A tracer hops along a grain boundary and leaks into infinitely deep grains. The curves come from a hopping model with illustrative barriers: 1.40 eV along the boundary and 1.90 eV in the grains. $E_s$ is the segregation energy favouring the boundary.

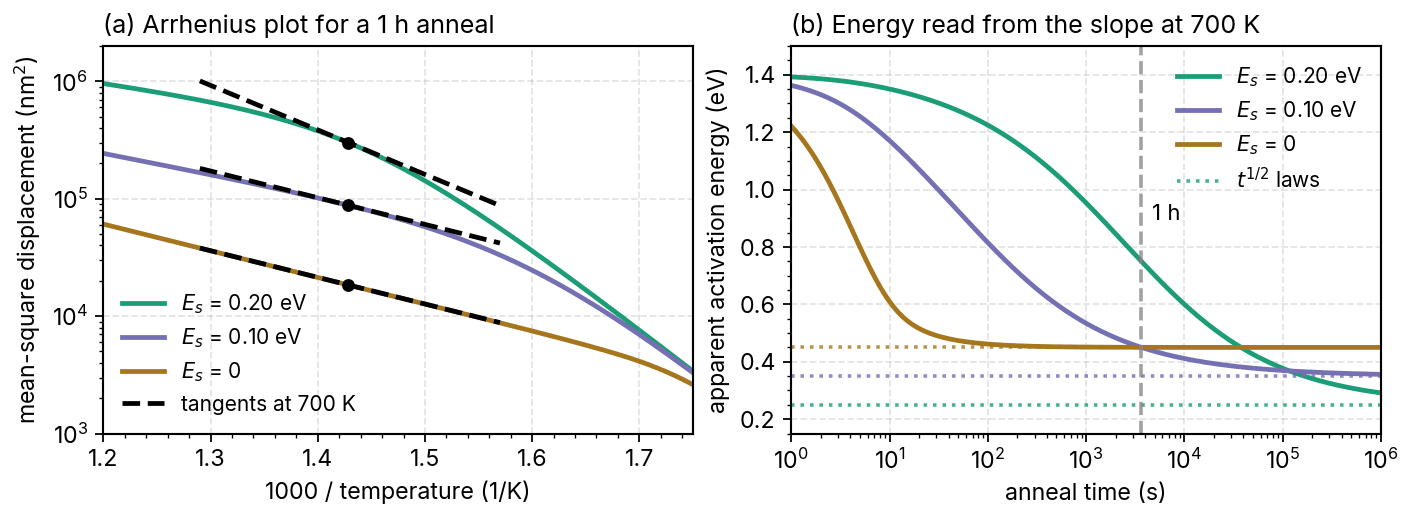

**1. How does a tangent in (a) become an energy in (b)?**

Take the lowest tangent. Between 1.29 and 1.57 on the horizontal axis it falls from about $3.8\times10^4$ to $9\times10^3$ nm², so

$$E=\frac{k_B\ln(38/9)}{0.28\times10^{-3}\ \mathrm{K^{-1}}}\approx0.44\ \mathrm{eV}.$$

Within reading error, this is the height of the olive curve at the 1 h line.

**2. What segregation energies would the long-time law infer from the 1 h slopes?**

At long times, the mean-square displacement scales as (boundary hop rate) × $e^{E_s/k_BT}$ / √(grain hop rate). The slope is then $1.40-0.95-E_s=0.45-E_s$, in eV. Subtract each 1 h reading from 0.45. Olive correctly gives zero, but so does purple. Teal gives about −0.3 eV: the strongest segregation is reported as repulsion from the boundary.

**3. Which single change of setting separates olive from purple?**

Anneal ten times longer, still at 700 K. Follow both curves one decade to the right of their crossing: only one moves. A reading that drifts with anneal time has not reached its limiting law, however straight the Arrhenius plot looks locally.

**4. How much longer does teal need than purple to reach the same stage?**

Early on, time spent on the boundary grows as $t$; later it grows as $e^{E_s/k_BT}\sqrt{t/g}$, with $g$ the grain hop rate. Equating the two gives a changeover time proportional to $e^{2E_s/k_BT}/g$. An extra 0.10 eV at 700 K, where $k_BT=0.0603$ eV, therefore costs a factor $e^{0.20/0.0603}\approx28$.

Test this in (b): find where each curve is halfway between 1.40 eV and its own dotted limit. The two times lie about one and a half decades apart, as predicted. Segregation lowers the final slope, but postpones it exponentially.